\section*{Best focus of a thick-mask grating near the dipole-matched pitch}

\textbf{Conventions.} Lengths, pitches and sines are taken at the wafer.
\begin{itemize}
\item The grating has pitch $p$ along $x$. Light has wavelength $\lambda$, wave number $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$. It travels towards $+z$, and $z=0$ is the nominal focal plane.
\item The source is two point poles of equal strength at sines $+s$ and $-s$ along $x$, with $s>0$. They are mutually incoherent.
\item The electric field points along the lines, so amplitudes add as scalars. The lens has no aberrations.
\item The mask and its illumination are mirror-symmetric about $x=0$, the centre of a bright stripe or a dark line. The zeroth order has amplitude $a>0$. The first order that enters the lens has amplitude $b\,e^{i\phi}$ with $b>0$. The thick mask enters through the phase $\phi$, measured relative to the zeroth order.
\end{itemize}

\subsection*{Problem 1. Two beams per pole}
Find the conditions under which the pole at $+s$ sends just the orders $0$ and $-1$ through a lens of numerical aperture $\mathrm{NA}$.

\textbf{Solution.} Order $m$ leaves at sine $s+m\lambda/p$. Orders $0$ and $-1$ pass if
\begin{equation}
s\le \mathrm{NA},\qquad |s-\lambda/p|\le \mathrm{NA}.
\label{eq:pass}
\end{equation}
Positive orders have sines of at least $s+\lambda/p$. If $2\lambda/p>s$, orders $-2,-3,\dots$ have sine magnitudes of at least $2\lambda/p-s$. All of them are blocked if
\begin{equation}
s+\lambda/p>\mathrm{NA},\qquad 2\lambda/p-s>\mathrm{NA}.
\label{eq:block}
\end{equation}
By mirror symmetry the pole at $-s$ then sends the orders $0$ and $+1$. Conditions \eqref{eq:pass} and \eqref{eq:block} are premises from here on.

\subsection*{Problem 2. One pole through focus}
Find the intensity from the pole at $+s$ in the plane $z$, first with full direction cosines, then paraxially.

\textbf{Solution.} Let $c_0=\sqrt{1-s^2}$ and $c_1=\sqrt{1-(s-\lambda/p)^2}$. The field is
\begin{equation}
E_+=a\,e^{ik(sx+c_0z)}+b\,e^{i\phi}e^{ik[(s-\lambda/p)x+c_1z]} .
\end{equation}
The phase of the first term minus that of the second is $2\pi x/p+kz(c_0-c_1)-\phi$, so
\begin{equation}
I_+=a^2+b^2+2ab\cos\!\left[\frac{2\pi x}{p}+kz(c_0-c_1)-\phi\right].
\label{eq:one}
\end{equation}
Define the mismatch
\begin{equation}
\beta=\frac{\lambda}{p}-2s .
\end{equation}
Since $c_0^2-c_1^2=(s-\lambda/p)^2-s^2=(\lambda/p)\beta$,
\begin{equation}
kz(c_0-c_1)=\frac{2\pi z\beta}{p\,(c_0+c_1)} .
\label{eq:full}
\end{equation}
The paraxial form replaces $\sqrt{1-u^2}$ by $1-u^2/2$ in both cosines. Then $c_0-c_1$ becomes $(\lambda/p)\beta/2$, and
\begin{equation}
I_+=a^2+b^2+2ab\cos\!\left[\frac{2\pi x}{p}+\psi\right],\qquad
\psi(z)=\frac{\pi z\beta}{p}-\phi .
\label{eq:psi}
\end{equation}
The bright fringes of this pole are displaced by $-\psi p/(2\pi)$.

\subsection*{Problem 3. Two poles: fading}
Average the images of both poles and find the contrast $C=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.

\textbf{Solution.} Mirror symmetry gives $I_-(x)=I_+(-x)$, so the second set of fringes is displaced by $+\psi p/(2\pi)$. The poles are incoherent, hence intensities add:
\begin{equation}
\begin{aligned}
I&=\tfrac12(I_++I_-)\\
&=a^2+b^2+ab\left[\cos\!\left(\tfrac{2\pi x}{p}+\psi\right)+\cos\!\left(\tfrac{2\pi x}{p}-\psi\right)\right]\\
&=a^2+b^2+2ab\cos\psi\,\cos\frac{2\pi x}{p}.
\end{aligned}
\end{equation}
Therefore
\begin{equation}
C=C_0|\cos\psi|,\qquad C_0=\frac{2ab}{a^2+b^2}.
\label{eq:contrast}
\end{equation}
The opposite displacements lower the contrast, while the sum stays centred on $x=0$. In the nominal plane $\psi=-\phi$, and $C=C_0|\cos\phi|$ at every pitch that meets the premises.

\subsection*{Problem 4. Best focus}
For $\beta\ne0$ and $|\phi|<\pi/2$, find the plane of full contrast $C_0$ nearest to $z=0$.

\textbf{Solution.} Full contrast requires $\psi=n\pi$ with integer $n$:
\begin{equation}
z_n=\frac{(\phi+n\pi)\,p}{\pi\beta}.
\end{equation}
For $n\ne0$, $|\phi+n\pi|\ge\pi-|\phi|>\pi/2>|\phi|$. The nearest plane is thus $n=0$:
\begin{equation}
z_{\mathrm b}=\frac{\phi\,p}{\pi(\lambda/p-2s)} .
\label{eq:best}
\end{equation}
Here the mask phase is cancelled by the defocus phase, and the fringes of the two poles coincide.

With full direction cosines, \eqref{eq:full} replaces $\pi z\beta/p$, and the condition $\psi=0$ gives
\begin{equation}
z_{\mathrm b}^{\mathrm{full}}=\frac{c_0+c_1}{2}\,z_{\mathrm b}.
\label{eq:bestfull}
\end{equation}

\subsection*{Problem 5. Approach to the matched pitch}
Hold $\phi\neq0$ and $s$ fixed. Show how $z_{\mathrm b}$ diverges, and compare it with the focus range over which $C\ge C_0\cos\psi_0$, where $0<\psi_0<\pi/2$.

\textbf{Solution.} Let $p^*=\lambda/(2s)$. Then $\beta=2s(p^*-p)/p$, and
\begin{equation}
z_{\mathrm b}=\frac{\phi\,p^2}{2\pi s\,(p^*-p)},\qquad
\lim_{p\to p^*}(p^*-p)\,z_{\mathrm b}=\frac{\phi\lambda^2}{8\pi s^3}.
\label{eq:pole}
\end{equation}
This is a simple pole in $p$. For $\phi>0$ the shift tends to $+\infty$ from below $p^*$ and to $-\infty$ from above.

Around best focus, $\psi=\pi(z-z_{\mathrm b})\beta/p$. The contrast condition $|\psi|\le\psi_0$ holds within a half-range
\begin{equation}
h=\frac{\psi_0\,p}{\pi|\beta|},\qquad \frac{|z_{\mathrm b}|}{h}=\frac{|\phi|}{\psi_0}.
\end{equation}
Shift and half-range diverge together. The divergence of $z_{\mathrm b}$ therefore expresses a loss of focus dependence: the contrast in the nominal plane stays at $C_0|\cos\phi|$, while the defocus needed to restore it grows without bound.

\subsection*{Problem 6. What refocusing can recover}
(a) Find the contrast at $p=p^*$ for any $z$. (b) For $p\ne p^*$, find the highest contrast within $|z|\le Z$, given $|\phi|<\pi/2$ and $Z\le|z_{\mathrm b}|$.

\textbf{Solution.} (a) At $p=p^*$ the two orders have sines $s$ and $-s$. Then $c_0=c_1$, and the defocus term in \eqref{eq:one} vanishes without the paraxial step. Hence
\begin{equation}
C(p^*,z)=C_0|\cos\phi|\quad\text{for every } z .
\label{eq:matched}
\end{equation}
The contrast is multiplied by $|\cos\phi|$, and no defocus changes this factor. The fringes of the two poles stay displaced by $\pm\phi p^*/(2\pi)$. For $\phi=0$ the contrast is $C_0$ in every plane, and no unique best focus exists.

(b) Let $\delta=\pi Z|\beta|/p$. The condition $Z\le|z_{\mathrm b}|$ means $\delta\le|\phi|$. Within the range, $|\psi|$ runs from $|\phi|-\delta$ to $|\phi|+\delta$. The lower end lies at distance $|\phi|-\delta$ from $0$. The upper end lies at distance $\pi-|\phi|-\delta$ from $\pi$, which is larger because $|\phi|<\pi/2$. So $|\cos\psi|$ peaks at the lower end:
\begin{equation}
C_{\max}=C_0\cos(|\phi|-\delta).
\label{eq:window}
\end{equation}
It is reached at the edge of the range that faces $z_{\mathrm b}$.

\subsection*{Problem 7. Dipole at $s=0.21$, lines of 32 nm pitch}
Take $\lambda=13.5$ nm, $\mathrm{NA}=0.33$ and a focus range $Z=50$ nm. The model mask has an assumed phase $\phi=0.5$ rad and an assumed amplitude ratio $b/a=0.6$. Find the best-focus shift and the contrast that refocusing recovers. Compare neighbouring pitches with $\phi$ held fixed.

\textbf{Solution.} \emph{Orders.} Here $\lambda/p=0.4219$. The retained sines have magnitudes 0.21 and 0.2119, both below $\mathrm{NA}$. The bounds in \eqref{eq:block} are 0.6319 and 0.6338, both above $\mathrm{NA}$. Each pole gives two beams.

\emph{Mismatch.} The matched pitch is
\begin{equation}
p^*=\frac{\lambda}{2s}=32.14\ \text{nm},
\end{equation}
which is 0.14 nm above the pitch of the lines. The mismatch is $\beta=0.001875$.

\emph{Best focus.} Equation \eqref{eq:best} gives
\begin{equation}
z_{\mathrm b}=2716.2\ \text{nm},
\end{equation}
or 54.3 times $Z$. With full direction cosines, \eqref{eq:bestfull} gives 2655.1 nm.

\emph{Contrast.} The amplitude ratio sets $C_0=0.8824$. In the nominal plane the contrast is $C_0\cos\phi=0.7743$. At the edge $z=+Z$ the defocus phase is $\delta=0.0092$ rad, and \eqref{eq:window} gives 0.7782. Refocusing within the range recovers 3.6\% of the contrast lost to fading. In the nominal plane the fringes of the two poles are displaced by $\pm2.55$ nm.

\emph{Neighbouring pitches.} The same formulas, with the two-beam conditions met at each pitch, give:

\begin{center}
\begin{tabular}{ccc}
\hline
$p$ (nm) & $z_{\mathrm b}$ (nm) & $C_{\max}/C_0$ for $|z|\le Z$\\
\hline
28 & $71.7$ & 0.989\\
30 & $159.2$ & 0.942\\
32 & $2716.2$ & 0.882\\
34 & $-235.9$ & 0.923\\
36 & $-127.3$ & 0.954\\
\hline
\end{tabular}
\end{center}

The shift changes sign between 32 nm and 34 nm, where $p^*$ lies. Of the five pitches, 32 nm has the largest shift and the smallest recoverable contrast. Its fading factor at the edge of the focus range, 0.8820, lies close to the matched-pitch value $|\cos\phi|=0.8776$. In this model, full contrast within the focus range at the matched pitch requires $\phi=0$, since \eqref{eq:matched} contains no other adjustable phase and $|\phi|<\pi/2$.

All the through-focus curves cross in the nominal plane, at $C/C_0=\cos\phi=0.878$. They show the paraxial contrast \eqref{eq:contrast} relative to $C_0$ for four of the pitches in the table, with $\lambda=13.5$ nm, $s=0.21$ and $\phi=0.5$ rad held fixed. The curves for 30, 34 and 36 nm reach full contrast outside the marked focus range $|z|\le Z$, while the one for 32 nm is nearly flat.

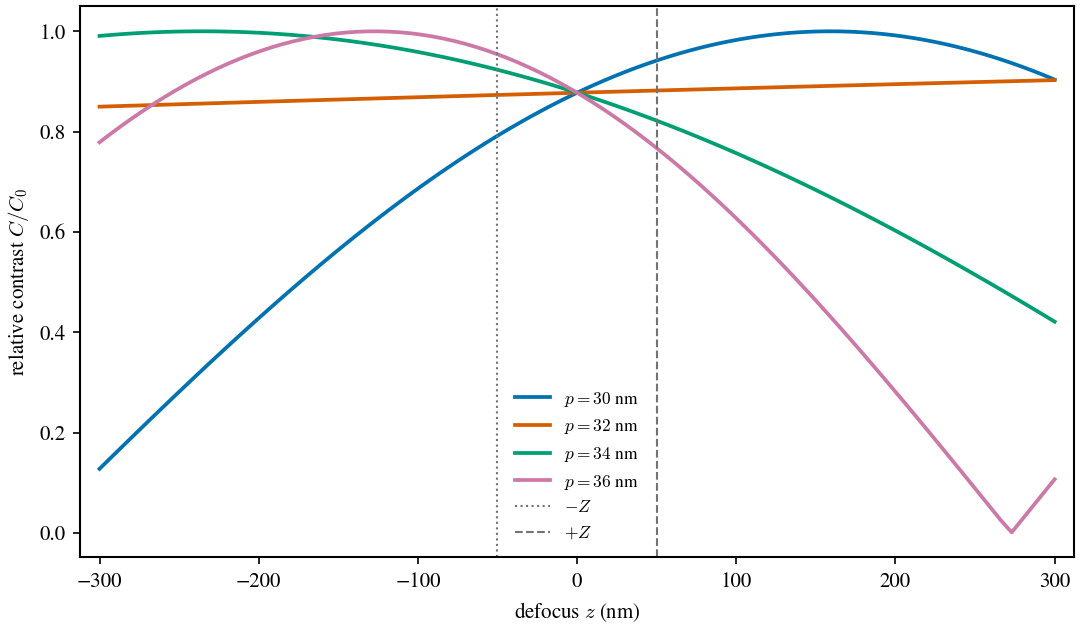

